\section*{The pair equation}

\paragraph{Conventions.} Two electrons move nonrelativistically about a fixed point nucleus of charge $Z$. Atomic units are used, with lengths in bohr and energies in hartree. With $\mathbf u=\mathbf r_1-\mathbf r_2$ and $u=r_{12}=|\mathbf u|$,
\begin{equation}
H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1u .
\end{equation}
A bound state obeys $H\psi=E\psi$. The spatial function $\psi$ is symmetric under electron exchange for a singlet and antisymmetric for a triplet.

\paragraph{One equation covers both singularities.} Select a pair with charges $q_1,q_2$, reduced mass $\mu$ and relative vector $\mathbf r$. Let $\mathbf X$ be the remaining coordinate, $T_X$ its kinetic operator and $W$ the rest of the potential. The Schr\"odinger equation becomes
\begin{equation}\label{pair}
\nabla_r^2\psi=\frac{2\gamma}{r}\,\psi+2(T_X+W-E)\,\mu\psi ,\qquad \gamma=\mu q_1q_2 .
\end{equation}
For electron 1 and the nucleus, $\mathbf r=\mathbf r_1$, $\mathbf X=\mathbf r_2$, $\mu=1$ and $\gamma=-Z$, with $T_X=-\tfrac12\nabla_X^2$ and $W=-Z/X+1/|\mathbf r-\mathbf X|$.

For the two electrons, $\mathbf r=\mathbf u$ and $\mathbf X=(\mathbf r_1+\mathbf r_2)/2$. The kinetic energy separates into $-\nabla_r^2-\tfrac14\nabla_X^2$, so $\mu=\tfrac12$ and $\gamma=\tfrac12$, with $W=-Z/|\mathbf X+\mathbf r/2|-Z/|\mathbf X-\mathbf r/2|$.

In both cases $W$ is smooth for $r<X$. Throughout, $\mathbf X$ lies in an open region bounded away from $\mathbf X=0$.

\paragraph{What is to be proved.} Let $\psi$ be of order $r^l$ as $r\to0$ throughout that region, where $l$ is a nonnegative integer. With a normalised spherical harmonic $Y_{lm}$ of the direction $\hat{\mathbf r}$, define
\begin{equation}\label{proj}
F(r,\mathbf X)=r^{-l}\int Y_{lm}^*\,\psi\,d\Omega .
\end{equation}
The cusp condition is
\begin{equation}\label{cusp}
\left.\frac{\partial F}{\partial r}\right|_{r\to0^+}=\frac{\mu q_1q_2}{l+1}\,F(0,\mathbf X).
\end{equation}
For $l=0$, $F$ is proportional to the spherical average of $\psi$. The index $l$ describes the relative motion of the pair at contact and need not equal the total orbital angular momentum of the atom.

\section*{First derivation: matching powers of the distance}

\paragraph{The expansion is a premise.} Suppose that
\begin{equation}\label{series}
\psi=r^l a_l(\hat{\mathbf r},\mathbf X)+r^{l+1}a_{l+1}(\hat{\mathbf r},\mathbf X)+\rho ,
\end{equation}
with smooth coefficients and $a_l$ not identically zero. The remainder is taken to obey $\rho=O(r^{l+2})$ and $\partial_r\rho=O(r^{l+1})$, with $\nabla_r^2\rho$ and $T_X\rho$ both $O(r^l)$. Since $T_X$ does not act on $r$ and $W$ is bounded, the last term of \eqref{pair} is $O(r^l)$. It takes no part in the orders $r^{l-2}$ and $r^{l-1}$.

\paragraph{The leading order fixes the angular form.} Let $L^2$ be the squared angular momentum of the relative motion, with eigenvalues $k(k+1)$ for integer $k\ge0$. The Laplacian in spherical coordinates gives
\begin{equation}
\nabla_r^2\,(r^na_n)=r^{n-2}\left[n(n+1)-L^2\right]a_n .
\end{equation}
The right side of \eqref{pair} has no term of order $r^{l-2}$, so $[l(l+1)-L^2]a_l=0$. Hence $a_l$ is a combination of the $Y_{lm}$, and $S_l=r^la_l$ is a solid harmonic: a homogeneous polynomial of degree $l$ in $\mathbf r$ with zero Laplacian.

\paragraph{The next order cancels the Coulomb term.} At order $r^{l-1}$,
\begin{equation}
\left[(l+1)(l+2)-L^2\right]a_{l+1}=2\gamma\,a_l .
\end{equation}
Resolve $a_{l+1}$ into spherical harmonics of degree $k$. For $k=l$ the bracket equals $(l+1)(l+2)-l(l+1)=2(l+1)$, so this component is $\gamma a_l/(l+1)$. For $k=l+1$ the bracket and the source both vanish, and the component is left free. For every other $k$ the bracket is nonzero and the source vanishes, so the component is zero. Therefore
\begin{equation}\label{local}
\psi=S_l\left(1+\frac{\gamma\,r}{l+1}\right)+S_{l+1}+O(r^{l+2}),
\end{equation}
where $S_{l+1}$ is a solid harmonic of degree $l+1$. The coefficients of both polynomials depend on $\mathbf X$.

\paragraph{Why an angular average appears.} The term $S_{l+1}$ has the same order in $r$ as the cusp term, but its Laplacian vanishes and the cancellation does not determine it. The projection \eqref{proj} removes it by orthogonality. What remains is $F=F(0,\mathbf X)[1+\gamma r/(l+1)]+O(r^2)$, whose derivative at $r=0$ is \eqref{cusp}.

\section*{Second derivation: flux through a small sphere}

\paragraph{A bound replaces the expansion.} Suppose now that $|\psi|\le Cr^l$ for small $r$, uniformly over the region of $\mathbf X$. Away from the Coulomb singularities $\psi$ is smooth, by elliptic regularity. Choose a smooth function $g(\mathbf X)$ with compact support in the region and set
\begin{equation}
\phi(\mathbf r)=\int g\,\psi\,d^3X,\qquad
\sigma(\mathbf r)=2\int\mu\psi\,(T_X+W-E)\,g\,d^3X .
\end{equation}
Multiply \eqref{pair} by $g$ and integrate over $\mathbf X$. Two integrations by parts move $T_X$ from $\psi$ onto $g$, which gives, for small $r>0$,
\begin{equation}\label{smeared}
\nabla^2\phi=\frac{2\gamma}{r}\,\phi+\sigma,\qquad |\sigma|\le C'r^l .
\end{equation}
The bound on $\sigma$ follows from that on $\psi$, because $\sigma$ contains no derivative of $\psi$.

\paragraph{Green's identity turns the equation into a balance.} The polynomial $P=r^lY_{lm}^*$ is harmonic. The function $G(r)=\int gF\,d^3X$ is bounded, and $\int Y_{lm}^*\phi\,d\Omega=r^lG$. On a sphere of radius $r$,
\begin{equation}
\oint\left(P\,\partial_r\phi-\phi\,\partial_rP\right)dS
=r^2\left[r^l(r^lG)'-l\,r^{2l-1}G\right]=r^{2l+2}G'(r).
\end{equation}
Apply Green's second identity to $P$ and $\phi$ in the shell $\epsilon<r<R$, and insert \eqref{smeared}:
\begin{equation}\label{balance}
R^{2l+2}G'(R)-\epsilon^{2l+2}G'(\epsilon)
=2\gamma\int_\epsilon^R r^{2l+1}G\,dr+\int_{\rm shell}P\sigma\,d^3r .
\end{equation}
The last integral is bounded by a constant times $R^{2l+3}$.

\paragraph{The inner sphere contributes nothing.} Both integrals converge as $\epsilon\to0$, so $\epsilon^{2l+2}G'(\epsilon)$ has a limit $\Lambda$. If $\Lambda$ were nonzero, integration would give $G\sim-\Lambda/[(2l+1)\epsilon^{2l+1}]$, contradicting the boundedness of $G$. Thus $\Lambda=0$, and \eqref{balance} becomes
\begin{equation}\label{mean}
G'(R)=\frac{2\gamma}{R^{2l+2}}\int_0^R r^{2l+1}G(r)\,dr+O(R).
\end{equation}

\paragraph{The existence of the slope is a conclusion.} The right side of \eqref{mean} is bounded, so $G'$ is bounded and $G$ has a limit $G(0)$. The integral then equals $G(0)R^{2l+2}/(2l+2)$ plus terms of higher order, and
\begin{equation}\label{weak}
\lim_{R\to0}G'(R)=\frac{\gamma}{l+1}\,G(0).
\end{equation}
This is \eqref{cusp} integrated against $g$. If $F$ and $\partial_rF$ converge uniformly in $\mathbf X$ as $r\to0$, the limits pass under the integral over $\mathbf X$. Since $g$ is arbitrary, \eqref{cusp} then holds at each $\mathbf X$.

\section*{The conditions for two electrons}

\paragraph{At the nucleus.} Write $\bar\psi$ for the average over the directions of the pair vector. With $l=0$ and $\gamma=-Z$,
\begin{equation}\label{en}
\left.\frac{\partial\bar\psi}{\partial r_1}\right|_{r_1=0}=-Z\,\psi(\mathbf r_1=0,\mathbf r_2),
\end{equation}
and likewise for the other electron. The derivation did not use exchange symmetry, so this holds for singlets and triplets.

\paragraph{Singlet contact.} Exchange sends $\mathbf u$ to $-\mathbf u$ at fixed $\mathbf X$, and $S_l$ has parity $(-1)^l$. A singlet therefore has even $l$, and the odd term $S_{l+1}$ in \eqref{local} is absent. For $l=0$, with $\psi_0$ the value at contact,
\begin{equation}\label{ee}
\psi=\psi_0(\mathbf X)\left(1+\frac u2\right)+O(u^2),\qquad
\left.\frac{\partial\bar\psi}{\partial u}\right|_{u=0}=\frac12\,\psi_0 .
\end{equation}
The factor $\tfrac12$ is the reduced mass. Holding $\mathbf r_2$ fixed in place of $\mathbf X$ adds the term $\tfrac12\mathbf u\cdot\nabla\psi_0$, which has zero spherical average.

\paragraph{Triplet contact.} A triplet is odd in $\mathbf u$, so its contact value and its spherical average at fixed $\mathbf X$ both vanish, and the $l=0$ condition reads $0=0$. For $l=1$ the solid harmonic is $S_1=\mathbf w(\mathbf X)\cdot\mathbf u$, and parity removes $S_2$:
\begin{equation}
\psi=(\mathbf w\cdot\mathbf u)\left(1+\frac u4\right)+O(u^3).
\end{equation}
If $\psi_0$ or $\mathbf w$ vanishes throughout the region, the next allowed order is $l=2$ for the singlet or $l=3$ for the triplet, with coefficient $\tfrac16$ or $\tfrac18$.

\section*{Li$^+$ with the factor $1+cu$}

\paragraph{Each parameter sets one slope.} Take the singlet Hylleraas trial function
\begin{equation}
\chi=e^{-\zeta s}(1+cu),\qquad s=r_1+r_2,\quad \zeta>0,\quad c\ge0 .
\end{equation}
Near the nucleus $u=r_2-r_1\cos\theta+O(r_1^2)$, where $\theta$ is the angle between $\mathbf r_1$ and $\mathbf r_2$. At $r_1=0$ this gives
\begin{equation}
\frac1\chi\frac{\partial\chi}{\partial r_1}=-\zeta-\frac{c\cos\theta}{1+cr_2}.
\end{equation}
The second term is the $S_1$ of \eqref{local} and averages to zero, so \eqref{en} requires $\zeta=Z$. Near electron contact $s=2X+O(u^2)$, the logarithmic slope is $c$, and \eqref{ee} requires $c=\tfrac12$.

\paragraph{The mismatches are poles of the local energy.} Using $\nabla_i^2u=2/u$ and $\nabla_1u=-\nabla_2u=\hat{\mathbf u}$,
\begin{equation}\label{EL}
\frac{H\chi}{\chi}=-\zeta^2+(\zeta-Z)\left(\frac1{r_1}+\frac1{r_2}\right)
+\frac{1-2c+cu}{u(1+cu)}+\frac{\zeta cD}{1+cu},
\end{equation}
where $D=\hat{\mathbf u}\cdot(\hat{\mathbf r}_1-\hat{\mathbf r}_2)$ and $|D|\le2$. The residues of the poles are $\zeta-Z$ and $1-2c$. With both cusps imposed, \eqref{EL} reduces to $-Z^2+(1+ZD)/(2+u)$. This is bounded but not constant, so the cusp conditions do not suffice to make $\chi$ an eigenfunction.

\paragraph{The energy in closed form.} With $t=|r_1-r_2|$, the volume element for symmetric functions of $r_1,r_2,u$ is $2\pi^2u(s^2-t^2)\,ds\,du\,dt$ on $0\le t\le u\le s$. Integrating over $t$, $u$ and $s$ with the normalised weight $(\zeta^6/\pi^2)e^{-2\zeta s}$ gives, for integer $n\ge-1$,
\begin{equation}
\langle u^n\rangle=\frac{(n+6)(n+4)(n+2)!}{48\,(2\zeta)^n},\qquad
\left\langle\frac{u^n}{r_1}+\frac{u^n}{r_2}\right\rangle=\frac{\zeta\,(n+4)(n+2)!}{4\,(2\zeta)^n}.
\end{equation}
After an integration by parts the kinetic integral is $\langle(1+cu)^2[\zeta/r_1+\zeta/r_2-\zeta^2]\rangle+c^2$. With $y=c/\zeta$ the mean energy is
\begin{equation}
\mathcal E=\frac{\zeta^2A-\zeta B}{N},
\end{equation}
\begin{equation}
\begin{aligned}
N&=1+\tfrac{35}{8}y+6y^2,\qquad A=1+\tfrac{25}{8}y+4y^2,\\
B&=Z\left(2+\tfrac{15}{2}y+9y^2\right)-\left(\tfrac58+2y+\tfrac{35}{16}y^2\right).
\end{aligned}
\end{equation}
At fixed $y$ the minimum lies at $\zeta=\tfrac12 B/A$ and equals $-B^2/(4AN)$. For Li$^+$, with $Z=3$, minimising this over $0\le y\le\tfrac12$ gives $y=0.117$.

\begin{center}
\begin{tabular}{lccc}
Choice & $\zeta$ & $c$ & $\mathcal E$ (hartree)\\
\hline
$c=0$, $\zeta$ optimised & $2.6875$ & $0$ & $-7.2227$\\
Both cusps imposed & $3$ & $\tfrac12$ & $-7.2555$\\
Both optimised & $2.8564$ & $0.3354$ & $-7.2682$
\end{tabular}
\end{center}

\paragraph{Minimising the energy does not enforce the cusps.} The optimised function has $\zeta<Z$ and $c<\tfrac12$. Its local energy keeps poles with residues $-0.144$ at the nucleus and $0.329$ at electron contact, yet its mean energy is $0.0127$ hartree below that of the function with both cusps. The two facts are compatible because $\mathcal E$ averages \eqref{EL} with weight $\chi^2$. A pole $1/r$ is integrable against $r^2dr$, and a ball of radius $\epsilon$ around it contributes $O(\epsilon^2)$.

The local energy stays nearly flat only for the function with both cusps, as electron 1 moves along the straight line from the nucleus to electron 2, held at $r_2=1$ bohr. The curves show \eqref{EL} on this line, where $u=r_2-r_1$ and $D=0$, for the three Li$^+$ functions of the table. The other two fall towards a pole at the nucleus and rise towards one at electron contact, less steeply when both parameters are optimised than when $c=0$.

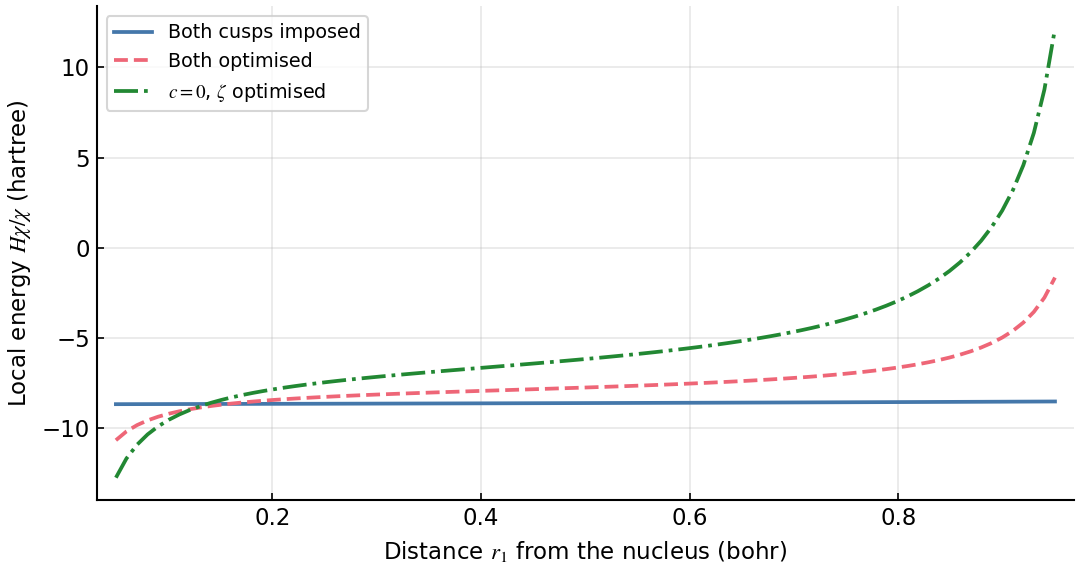

\section*{What each route assumes}

\paragraph{Shared premises.} Both routes use the nonrelativistic equation \eqref{pair} with point charges and a potential $W$ that is bounded near the coalescence. This excludes $\mathbf X=0$, where both electrons reach the nucleus. Neither route uses the value of $E$, so the coefficient is the same for all states with the same $l$. Both carry over to any isolated pair of particles when $\mathbf X$ collects the pair's centre of mass and the other positions. For a nucleus of mass $M$, in electron masses, the coefficient $-Z$ in \eqref{en} becomes $-ZM/(M+1)$.

\paragraph{The series route.} It assumes the expansion \eqref{series} and the bounds on the derivatives of its remainder, so the existence of a radial slope is part of its input. In return it gives the form \eqref{local} at each $\mathbf X$ and in each direction, including the undetermined term $S_{l+1}$.

\paragraph{The flux route.} It assumes the bound $|\psi|\le Cr^l$ and derives the existence of the slope. By Kato's regularity theorem, eigenfunctions of a Coulomb Hamiltonian are locally Lipschitz continuous. This supplies the bound for $l=0$, and also for $l=1$ at triplet contact, where $\psi$ vanishes at $u=0$. Its conclusion \eqref{weak} concerns the angular projection, integrated against $g$. The pointwise form \eqref{cusp} takes the further premise that $F$ and $\partial_rF$ converge uniformly in $\mathbf X$.